# Suppression by moisture of oxide loss as a gaseous suboxide

## 1. Premises and conventions

A solid dioxide $\mathrm{MO_2}$ exposed to hydrogen loses matter as the gaseous suboxide MO:

$$\mathrm{MO_2(s)+H_2(g)=MO(g)+H_2O(g)}.\tag{1}$$

Water is a product of (1), so water already present in the feed gas enters the equilibrium. We derive the pressure of MO, and from it the rate at which a tube of the oxide is consumed, as functions of the feed water.

**Conventions.** Every pressure is divided by the standard pressure $p_0$ and is a pure number; $p_0$ itself carries the unit. The standard state of a gas is the pure ideal gas at $p_0$ and the temperature $T$. $R$ is the gas constant. Reaction quantities are products minus reactants, per mole of reaction as written.

| Symbol | Meaning |
|---|---|
| $P$ | total pressure |
| $h$ | hydrogen pressure in the feed |
| $w$ | water pressure in the feed |
| $p_i$ | partial pressure of species $i$ in the reacted gas |
| $x,\ y$ | equilibrium pressures of MO and $\mathrm{H_2O}$ in excess hydrogen |
| $K$ | equilibrium constant of (1) |

**Premises.**

- **P1.** $T$ and $P$ are uniform and constant.
- **P2.** The gas is an ideal mixture of $\mathrm{H_2}$, $\mathrm{H_2O}$, MO and an inert carrier, which may be absent. The feed has $h>0$, $w\ge0$, $h+w\le P$, and contains no MO.
- **P3.** The solid is pure, stoichiometric $\mathrm{MO_2}$ of unit activity and is not used up. No second condensed phase is present.
- **P4.** The mass balances contain reaction (1) and no other. Molecular oxygen is in equilibrium with $\mathrm{H_2}$ and $\mathrm{H_2O}$ but is left out of the balances.
- **P5.** Gas in contact with the solid is in equilibrium with it.
- **P6.** Hydrogen is in excess, in the sense $K\ll h$.

## 2. Law of mass action

By P2 and P3 the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln p_i\quad\text{(gases)},\qquad \mu_{\mathrm{MO_2}}=\mu_{\mathrm{MO_2}}^\circ(T).$$

Let the reaction advance by $d\xi$ at fixed $T$ and $P$. The Gibbs energy changes by $dG=\Delta_rG\,d\xi$, where

$$\Delta_rG=\mu_{\mathrm{MO}}+\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}}-\mu_{\mathrm{MO_2}}=\Delta_rG^\circ+RT\ln Q,\qquad Q=\frac{p_{\mathrm{MO}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}.\tag{2}$$

Equilibrium (P5) means $\Delta_rG=0$, hence

$$\frac{p_{\mathrm{MO}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=K,\qquad K=\exp\left(-\frac{\Delta_rG^\circ}{RT}\right).\tag{3}$$

$K$ is a function of temperature, so by P1 it is a constant. Reaction (1) creates one net mole of gas. Written with dimensional pressures, the quotient therefore equals $Kp_0$, and a value of $K$ must be quoted together with its $p_0$.

At a given hydrogen pressure, (3) fixes the product of the MO and water pressures. Separating the two factors requires a mass balance.

## 3. Mass balance and the suboxide pressure

Bring one mole of feed to equilibrium with the solid at constant $P$, and let $\xi$ moles of oxide react. By P4 the amounts in moles are:

| Species | Feed | After reaction |
|---|---|---|
| $\mathrm{H_2}$ | $h/P$ | $h/P-\xi$ |
| $\mathrm{H_2O}$ | $w/P$ | $w/P+\xi$ |
| MO | $0$ | $\xi$ |
| all gas, with carrier | $1$ | $1+\xi$ |

Each partial pressure is $P$ times the mole fraction. With $u=P\xi$,

$$p_{\mathrm{MO}}=\frac{u}{1+u/P},\qquad p_{\mathrm{H_2O}}=\frac{w+u}{1+u/P},\qquad p_{\mathrm{H_2}}=\frac{h-u}{1+u/P}.\tag{4}$$

The reaction quotient becomes

$$Q(u)=\frac{u}{1+u/P}\cdot\frac{w+u}{h-u}.$$

On $0<u<h$ both factors are positive and increasing, and $Q$ runs from $0$ to $\infty$. So $Q=K$ has a single root in this interval. By (2), $\Delta_rG=RT\ln(Q/K)$ is negative below the root and positive above it: the root is the minimum of $G$. It satisfies

$$u(w+u)=K(h-u)\left(1+\frac uP\right).\tag{5}$$

**Excess hydrogen.** On the right of (5), $h-u$ describes the consumption of hydrogen and $1+u/P$ the growth of the amount of gas. Replace them by $h$ and $1$, in (4) as well as in (5). Section 4 shows that P6 justifies this step. The MO pressure is then called $x$, the water pressure is $y=w+x$, and

$$x\,(w+x)=Kh.\tag{6}$$

The balance $y=w+x$ states that each MO molecule is formed together with one water molecule.

Complete the square:

$$\left(x+\frac w2\right)^2=\frac{w^2}{4}+Kh.$$

The two roots of (6) have the product $-Kh<0$, so one is positive and one negative. A pressure is positive, hence

$$\boxed{\,x=\frac{-w+\sqrt{w^2+4Kh}}{2}\,}\tag{7}$$

Multiplying numerator and denominator by $w+\sqrt{w^2+4Kh}$ gives a form without a difference, and adding $w$ to (7) gives the water pressure:

$$x=\frac{2Kh}{w+\sqrt{w^2+4Kh}},\qquad y=\frac{w+\sqrt{w^2+4Kh}}{2}.\tag{8}$$

The denominator in (8) increases with $w$. At fixed $K$ and $h$, every addition of water therefore lowers $x$.

## 4. Error of the excess-hydrogen step

Expand the right side of (5):

$$u(w+u)=Kh-Ku\,\theta,\qquad \theta=\frac{P-h+u}{P}.$$

Since $0<u<h\le P$, we have $0<\theta<1$. Subtract this equation from (6) and factor the left side:

$$(x-u)(x+u+w)=Ku\,\theta.$$

The right side is positive, so $u<x$. Divide by $u(x+u+w)$, use $\theta<1$, and then use (6):

$$0<\frac{x-u}{u}<\frac{K}{x+w}=\frac xh.$$

Division by $x$ turns this into $1/x<1/u<1/x+1/h$. By (4), $1/p_{\mathrm{MO}}=1/u+1/P$, so

$$0<\frac{x}{p_{\mathrm{MO}}}-1<\frac xh+\frac xP.$$

Finally, (6) gives $x^2\le Kh$, and $P\ge h$. Therefore

$$0<\frac{x}{p_{\mathrm{MO}}}-1<2\sqrt{\frac Kh}.\tag{9}$$

Equation (7) overestimates the MO pressure of the full balance, by a fraction below $2\sqrt{K/h}$ for every feed water pressure. P6 makes this fraction small.

## 5. Dry and moist gas

### Scaled form

At $w=0$, (7) gives

$$x_0=\sqrt{Kh}.\tag{10}$$

Define the scaled moisture $s=w/(2x_0)$. Then (7) and (8) read

$$\frac{x}{x_0}=\sqrt{1+s^2}-s,\qquad \frac{y}{x_0}=\sqrt{1+s^2}+s.\tag{11}$$

The two expressions are reciprocals, as $xy=x_0^2$ requires. The relative effect of moisture thus depends on $K$, $h$ and $w$ through the single ratio $w/x_0$.

### Dry gas: $w\ll x_0$

For $s\ge0$, $1\le\sqrt{1+s^2}\le1+s$. Insert this in (11):

$$x_0-\frac w2\le x\le x_0.\tag{12}$$

Hence $x\simeq\sqrt{Kh}$, with a deviation of at most $w/2$. The square root arises because the reaction supplies both factors of the product $xy$, in equal amounts.

### Moist gas: $w\gg x_0$

Divide (6) by $w$ to get $Kh/w=x(1+x/w)$. This shows $x<Kh/w$, and then

$$0<\frac{Kh/w}{x}-1=\frac xw<\left(\frac{x_0}{w}\right)^2.\tag{13}$$

Hence $x\simeq Kh/w$, with a relative error below $(x_0/w)^2$. The feed now fixes the water pressure, and $x$ is the remaining factor of the product.

### Crossover

The two asymptotes $\sqrt{Kh}$ and $Kh/w$ meet at $w=x_0$. There $s=1/2$, and (11) gives $x/x_0=(\sqrt5-1)/2$.

The criterion of dryness is therefore the comparison of $w$ with $\sqrt{Kh}$. By P6, $x_0/h=\sqrt{K/h}\ll1$, so a feed can have $w\ll h$ and still be moist in the sense of (13).

### Water needed for a given suppression

Define the suppression factor $S=x_0/x$ at fixed $K$ and $h$. By (11), $S=\sqrt{1+s^2}+s$ and $1/S=\sqrt{1+s^2}-s$. Their difference is $2s$, so

$$w=\sqrt{Kh}\,\left(S-\frac1S\right).\tag{14}$$

For $S\gg1$ the required water is proportional to $S$.

### Orders in hydrogen and water

Differentiate (6):

$$(w+2x)\,dx+x\,dw=d(Kh).$$

Divide by $x(w+2x)$ and use $d(Kh)=x(w+x)\,d\ln(Kh)$. For $w>0$,

$$d\ln x=\nu\,d\ln(Kh)-(2\nu-1)\,d\ln w,\qquad \nu=\frac{w+x}{w+2x}.\tag{15}$$

From dry to moist gas, the order $\nu$ in hydrogen rises from $1/2$ to $1$. The order in water goes from $0$ to $-1$.

Compare isothermal runs at the same $h$ and $w$. The van 't Hoff equation $d\ln K/dT=\Delta_rH^\circ/(RT^2)$, with $\Delta_rH^\circ$ the standard enthalpy of (1), turns (15) into

$$RT^2\left(\frac{\partial\ln x}{\partial T}\right)_{h,w}=\nu\,\Delta_rH^\circ.\tag{16}$$

The apparent enthalpy of volatilisation is half the reaction enthalpy in dry gas and the whole of it in moist gas.

## 6. The result in terms of the oxygen potential

Define the oxygen potential as $\Delta\mu_{\mathrm{O_2}}=\mu_{\mathrm{O_2}}-\mu_{\mathrm{O_2}}^\circ=RT\ln p_{\mathrm{O_2}}$. By P4 it is set by

$$\mathrm{H_2+\tfrac12O_2=H_2O},\qquad K_{\mathrm f}=\frac{y}{h\,p_{\mathrm{O_2}}^{1/2}}.$$

Solving for the oxygen pressure gives

$$p_{\mathrm{O_2}}=\left(\frac{y}{K_{\mathrm f}h}\right)^2,\qquad \Delta\mu_{\mathrm{O_2}}=2RT\ln\frac{y}{K_{\mathrm f}h}.\tag{17}$$

Subtracting the formation of water from (1) leaves the dissociation $\mathrm{MO_2(s)=MO(g)+\tfrac12O_2}$, with constant $K/K_{\mathrm f}$. Accordingly, eliminating $y/h$ between (6) and (17) gives

$$x=\frac{K}{K_{\mathrm f}}\,p_{\mathrm{O_2}}^{-1/2}.\tag{18}$$

In a volatility diagram, $\ln x$ against $\ln p_{\mathrm{O_2}}$, this is a straight line of slope $-1/2$. Hydrogen and water do not move the line. Through the mass balance they select a point on it.

For a dry feed, $y=x_0$, and (17) gives

$$\Delta\mu_{\mathrm{O_2}}^{\mathrm{dry}}=RT\ln\frac{K}{K_{\mathrm f}^2\,h}.\tag{19}$$

Since $y\ge x_0$ for every $w$, this is the lowest oxygen potential that the gas can have in equilibrium with the oxide at the given $h$. The water made by the reaction keeps it finite. Using the feed value $w$ in place of $y$ in (17) would give $x=Kh/w$, which diverges as $w\to0$.

For any feed, $y/x_0=S$. Subtract (19) from (17) and use $\ln(s+\sqrt{1+s^2})=\operatorname{arsinh}s$:

$$\Delta\mu_{\mathrm{O_2}}-\Delta\mu_{\mathrm{O_2}}^{\mathrm{dry}}=2RT\ln S=2RT\,\operatorname{arsinh}\frac{w}{2\sqrt{Kh}}.\tag{20}$$

Suppressing the suboxide by a factor $S$ is equivalent to raising the oxygen potential by $2RT\ln S$.

## 7. Stability of the oxide against the condensed element

P3 excludes a second condensed phase. Test it for the pure condensed element M(c). For the reaction

$$\mathrm{M(c)+MO_2(s)=2\,MO(g)},$$

with constant $K_{\mathrm M}$, the two condensed phases coexist at the MO pressure $x_{\mathrm M}=\sqrt{K_{\mathrm M}}$. The element forms by the reverse reaction, disproportionation, whose Gibbs energy at MO pressure $x$ is

$$\Delta_rG_{\mathrm{dis}}=RT\ln\frac{K_{\mathrm M}}{x^2}=2RT\ln\frac{x_{\mathrm M}}{x}.\tag{21}$$

Direct reduction, $\mathrm{MO_2+2H_2=M+2H_2O}$, is the sum of the disproportionation and twice reaction (1). Because (1) is at equilibrium, direct reduction has the same Gibbs energy (21). Both routes are closed when $x<x_{\mathrm M}$.

The left side of (6) increases with $x$. So $x<x_{\mathrm M}$ is equivalent to $x_{\mathrm M}(w+x_{\mathrm M})>Kh$, that is,

$$w>\frac{Kh}{x_{\mathrm M}}-x_{\mathrm M}.\tag{22}$$

If $Kh<K_{\mathrm M}$, the right side is negative and every feed, the dry one included, satisfies (22). Otherwise (22) sets a minimum moisture for the use of (7).

## 8. Rate of loss from a tube

The feed flows through a tube of the oxide with inner diameter $d$. The hot zone extends over $0\le z\le L$, and MO carried beyond it counts as lost. Add three premises.

- **T1.** The flow is a steady plug flow without axial diffusion, and $d$ is constant. As in Section 3, excess hydrogen lets us treat the total molar flow $\dot n$ and the hydrogen pressure $h$ as constant.
- **T2.** P5 holds at the wall, where MO and water have the pressures $x_{\mathrm i}$ and $y_{\mathrm i}$. In the bulk of the stream they have the pressures $x_{\mathrm b}(z)$ and $y_{\mathrm b}(z)$.
- **T3.** The molar flux of each product from wall to stream is its concentration difference times a transfer coefficient $\beta$. This coefficient is the same for MO and water and is independent of $z$, $h$ and $w$.

**Wall composition.** By the ideal gas law, a pressure $p$ corresponds to the molar concentration $p\,p_0/(RT)$. Reaction (1) releases the two products at the same rate, so they have a common flux

$$J=\frac{\beta p_0}{RT}\,(x_{\mathrm i}-x_{\mathrm b})=\frac{\beta p_0}{RT}\,(y_{\mathrm i}-y_{\mathrm b}).\tag{23}$$

The molar flow of MO along the tube is $\dot n\,x_{\mathrm b}/P$, and that of water is $\dot n\,y_{\mathrm b}/P$. A slice $dz$ has the wall area $\pi d\,dz$, so

$$\frac{\dot n}{P}\frac{dx_{\mathrm b}}{dz}=\frac{\dot n}{P}\frac{dy_{\mathrm b}}{dz}=\pi d\,J.\tag{24}$$

By (24), $y_{\mathrm b}-x_{\mathrm b}$ keeps its inlet value $w$. By (23), $y_{\mathrm i}-x_{\mathrm i}=y_{\mathrm b}-x_{\mathrm b}=w$. Equilibrium at the wall then reads $x_{\mathrm i}(w+x_{\mathrm i})=Kh$, which is (6). Thus $x_{\mathrm i}=x$ along the whole hot zone, and the stability condition (22) applies at each point of the wall.

**Approach to saturation.** Insert (23) in (24):

$$\frac{dx_{\mathrm b}}{dz}=\frac{x-x_{\mathrm b}}{\ell},\qquad \ell=\frac{\dot n}{P}\,\frac{RT}{\pi d\,\beta\,p_0}.\tag{25}$$

With $x_{\mathrm b}(0)=0$ the solution is

$$x_{\mathrm b}=x\left(1-e^{-z/\ell}\right),\qquad J=\frac{\beta p_0}{RT}\,x\,e^{-z/\ell}.$$

The wall is consumed fastest at the inlet. The saturation length $\ell$ does not contain $K$.

**Total loss.** Each mole of MO removes one mole of oxide. Integrating the flux over the wall gives the molar rate of loss

$$\dot N=\pi d\int_0^LJ\,dz=\frac{\dot n}{P}\left(1-e^{-L/\ell}\right)x.\tag{26}$$

For $L\gg\ell$ the gas leaves saturated and $\dot N\simeq\dot n\,x/P$. For $L\ll\ell$ transfer from the wall limits the loss and $\dot N\simeq\pi dL\,\beta p_0\,x/(RT)$.

At fixed $T$, $\dot n/P$, $\beta$ and geometry, the factor multiplying $x$ in (26) is independent of $h$ and $w$. For any length of tube, therefore,

$$\boxed{\ \dot N\propto\sqrt{Kh}\quad\left(w\ll\sqrt{Kh}\right),\qquad \dot N\propto\frac{Kh}{w}\quad\left(w\gg\sqrt{Kh}\right).\ }\tag{27}$$

Moisture lowers the loss by the same factor $S$ by which it lowers the equilibrium pressure.

**Range of validity.** Equation (7) rests on P1–P6, with the error bound (9); P3 requires (22). Equations (26) and (27) rest on T1–T3 as well.

## 9. Illustration: a quartz tube in dry hydrogen at 1400 K

Represent the quartz tube by a model dioxide with M = Si, so that the suboxide is SiO.

**Given conditions.** The standard pressure is $p_0$ = 100 kPa, and $h$ = 1. The hydrogen flow is $\dot n_{\mathrm{H_2}}$ = 0.01 mol/s, with no carrier. The tube has $d$ = 5 cm and $L$ = 60 cm. A run lasts $t$ = 3600 s. One formula unit of $\mathrm{SiO_2}$ has the mass $m$ = 60.08 amu.

Water is added at fixed $h$ and fixed hydrogen flow. Then $P=h+w$, and $\dot n/P=\dot n_{\mathrm{H_2}}/h$ is the same in every run.

**Assumed parameters.** The following round values are assumed. All results below belong to this model and are not data for quartz.

| Parameter | Assumed value |
|---|---|
| $K$ | 1 × 10⁻¹⁰ |
| $K_{\mathrm f}$ | 2 × 10⁶ |
| $K_{\mathrm M}$ | 1 × 10⁻⁸ |
| $\beta$ | 0.05 m/s |

**Check of the premises.** The bound (9) on the relative error of (7) is 2.0 × 10⁻⁵. The coexistence pressure is $x_{\mathrm M}$ = 1.0 × 10⁻⁴. Since $Kh<K_{\mathrm M}$, condition (22) holds for every $w$, and no silicon forms on the wall.

**Dry feed.** Equation (10) gives $x_0$ = 1.00 × 10⁻⁵, an SiO pressure of 1 Pa. The water pressure at the wall has the same value, and (19) gives an oxygen potential of −606 kJ/mol.

From (25), $\ell$ = 14.8 cm, so the gas leaves at the fraction $1-e^{-L/\ell}$ = 0.983 of saturation. By (26) the tube loses 9.83 × 10⁻⁸ mol/s. With $N_A$ the Avogadro constant, the mass lost in one run is $\Delta m=N_A\,m\,\dot N\,t$ = 21.3 mg.

**Moist feed.** The table follows from (8), (15), (17) and (26).

| $w$ | $x$ | $Kh/w$ | $S$ | $\nu$ | $\Delta\mu_{\mathrm{O_2}}$ (kJ/mol) | $\Delta m$ (mg) |
|---|---|---|---|---|---|---|
| 0 | 1.00 × 10⁻⁵ | – | 1 | 1/2 | −606 | 21.3 |
| 10⁻⁶ | 9.51 × 10⁻⁶ | 1.00 × 10⁻⁴ | 1.05 | 0.525 | −605 | 20.2 |
| 10⁻⁵ | 6.18 × 10⁻⁶ | 1.00 × 10⁻⁵ | 1.62 | 0.724 | −595 | 13.1 |
| 10⁻⁴ | 9.90 × 10⁻⁷ | 1.00 × 10⁻⁶ | 10.1 | 0.990 | −552 | 2.10 |
| 10⁻³ | 1.00 × 10⁻⁷ | 1.00 × 10⁻⁷ | 100 | 1.00 | −499 | 0.212 |

In the second row $w<x_0$: the loss is 4.9 % below the dry value, and the moist formula $Kh/w$ is too large by a factor of 10.5. The third row is the crossover $w=x_0$. In the fourth row $Kh/w$ exceeds $x$ by 0.99 %, within the bound (13). The tenfold increase of water between the last two rows lowers the loss by a further factor of 9.90.

How much water must the feed carry before the loss falls appreciably? The figure shows the SiO pressure (7), to which the loss is proportional, against $w$ at $K$ = 1 × 10⁻¹⁰ and $h$ = 1, together with its two asymptotes. The pressure stays near $\sqrt{Kh}$ until $w$ approaches $x_0$ = 1.00 × 10⁻⁵, lies below both asymptotes by a factor of 1.62 at this crossover, and then approaches $Kh/w$, falling in inverse proportion to the feed water.

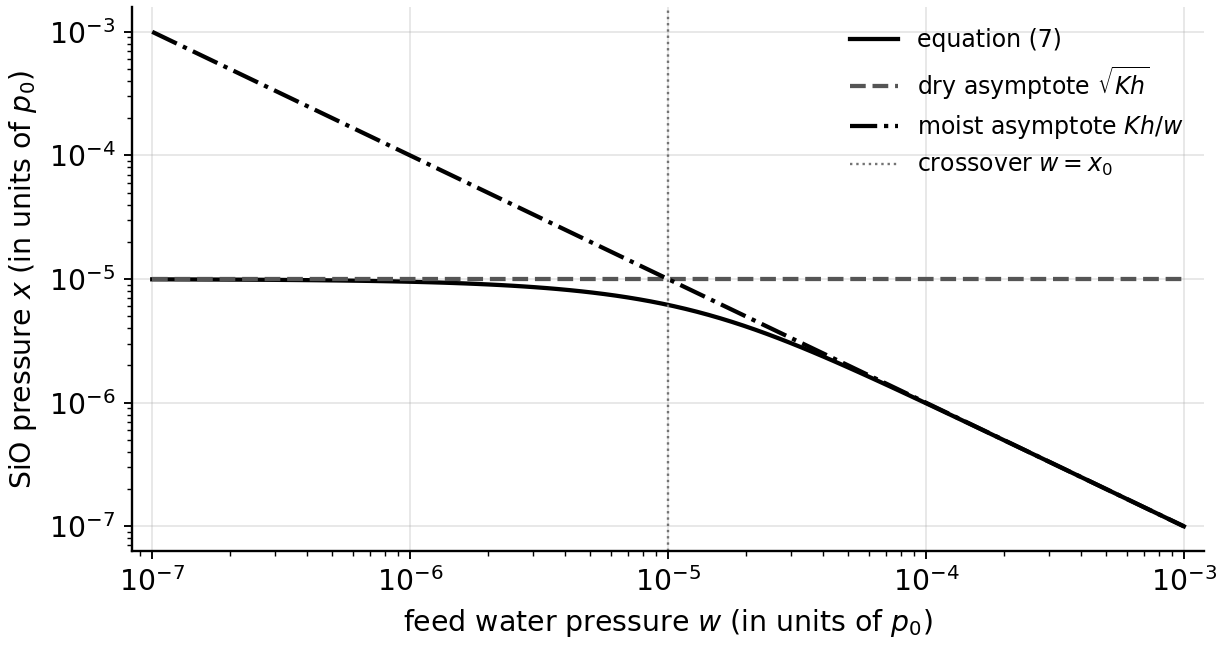

Retaining molecular oxygen would change the oxygen balance from $y-w=x$ to $y-w+2p_{\mathrm{O_2}}=x$. The ratio $2p_{\mathrm{O_2}}/x$ grows with $w$, and by (17) it is 5.0 × 10⁻¹² in the last row. This is the largest relative size, over the table, of the oxygen term omitted under P4.

To lower the loss by a chosen factor $S$ = 5, (14) requires $w$ = 4.80 × 10⁻⁵, a water pressure of 4.80 Pa in the feed. By (20) this raises the oxygen potential at the wall by 37.5 kJ/mol, and the mass lost in one run falls from 21.3 mg to 4.25 mg.